Reading a pairing energy from a count of Cl on Si(001) dimers

The data below are made for this exercise; the temperature is rounded to whole tens of kelvin. An image of Cl on Si(001) shows

empty dimers: N₀ = 1453
dimers with one Cl: N₁ = 289
dimers with two Cl: N₂ = 258

The arrangement was equilibrated at T = 600 K, with a standard error of 10 K, and then frozen. How large is the pairing energy D?

Step 1. The model

Each dimer has two equivalent sites. Dimers are independent, and Cl moves freely among them until equilibrium is reached. Two Cl on one dimer have an energy lower by D than two Cl on separate dimers; no other weight depends on pairing. Let z be the statistical weight of one Cl on a given site, and g = exp(D/kT), with k the Boltzmann constant. The weights of a dimer with zero, one and two Cl are 1, 2z and gz².

Pause: which combination of the fractions f₀, f₁, f₂ is free of z?

The product f₀f₂ and the square f₁² both carry z², so

4f₀f₂/f₁² = g.

Step 2. Invert the data

With fractions estimated by Nᵢ/N, where N = N₀ + N₁ + N₂,

g = 4N₀N₂/N₁² = 18.0
D = kT ln g = 149.3 meV.

Step 3. Carry the errors through

Pause: which count contributes most to the error?

Treat the dimers as independent draws. The counts then have variances Nᵢ(1 − Nᵢ/N) and covariances −NᵢNⱼ/N. To first order,

δ ln g = δN₀/N₀ − 2δN₁/N₁ + δN₂/N₂.

The coefficients 1, −2, 1 add to zero, which cancels the terms in 1/N:

σ²(ln g) = 1/N₀ + 4/N₁ + 1/N₂.

The singly occupied dimers contribute most. Here σ(ln g) = 0.136. With an independent temperature error,

σ²(D) = [kT σ(ln g)]² + [D σ(T)/T]².

The two parts are 7.0 meV and 2.5 meV, so D = 149.3 ± 7.4 meV.

Step 4. Predict other coverages

Let θ be the fraction of occupied sites, θ = f₂ + f₁/2. With x = f₁/2, we have f₂ = θ − x and f₀ = 1 − θ − x. Step 1 gives

(g − 1)x² + x − θ(1 − θ) = 0.

For D > 0 the other root is negative, so

f₁ = 4θ(1 − θ)/(1 + b), b = √[1 + 4θ(1 − θ)(g − 1)].

The image has θ = 0.201, and the formula returns f₁ = 0.144, equal to N₁/N.

Pause: how does f₂ grow from zero coverage?

At fixed g, f₂/θ² → g as θ → 0: the growth is quadratic. Now hold u = gθ fixed and let g → ∞. Then

f₂/θ → 1 − 2/[1 + √(1 + 4u)].

This tends to u for small u and to 1 for large u. The change from quadratic to linear thus lies at u of order one, or θ of order exp(−D/kT).

Step 5. Locate the change

The share of Cl atoms in pairs is f₂/θ. Setting it to 1/2 gives f₁ = θ, f₂ = θ/2 and f₀ = 1 − 3θ/2. Step 1 then yields

θ½ = 2/(g + 3), σ(θ½) = θ½ σ(ln g) g/(g + 3).

At the equilibration temperature, θ½ = 0.095 ± 0.011. The thermometer error does not enter, because the counts give g directly. The image lies above θ½, so more than half of its Cl atoms are paired.

The plot below shows the share f₂/θ against coverage, with g held at 18.0, the value from the counts, and for comparison with D = 0, where the share is simply θ. The pairing energy moves the crossing of one half from θ = 1/2 down to θ½ = 0.095. The image lies on the curve by construction, since its own counts fixed g.

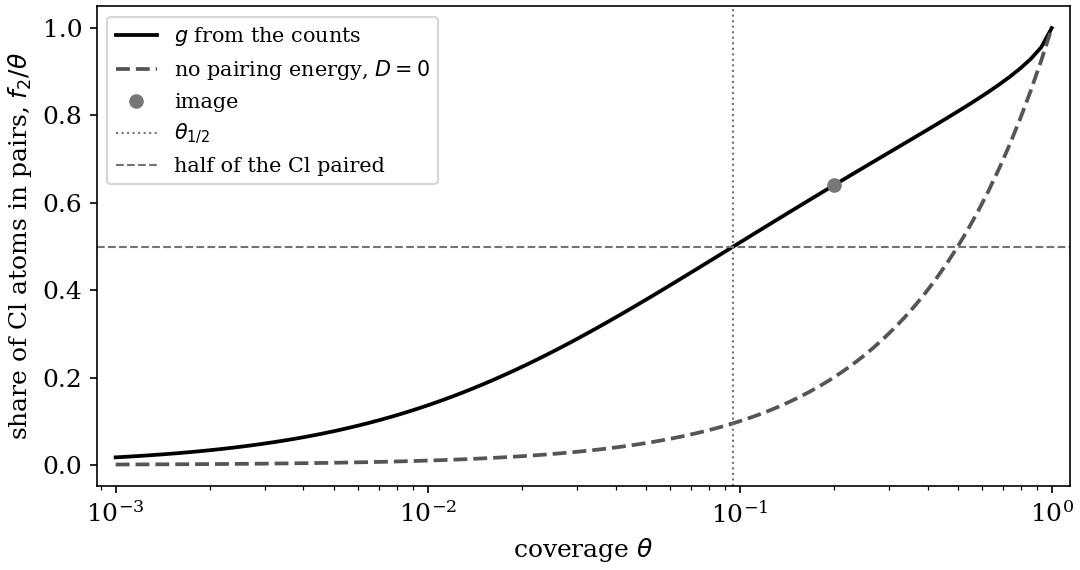

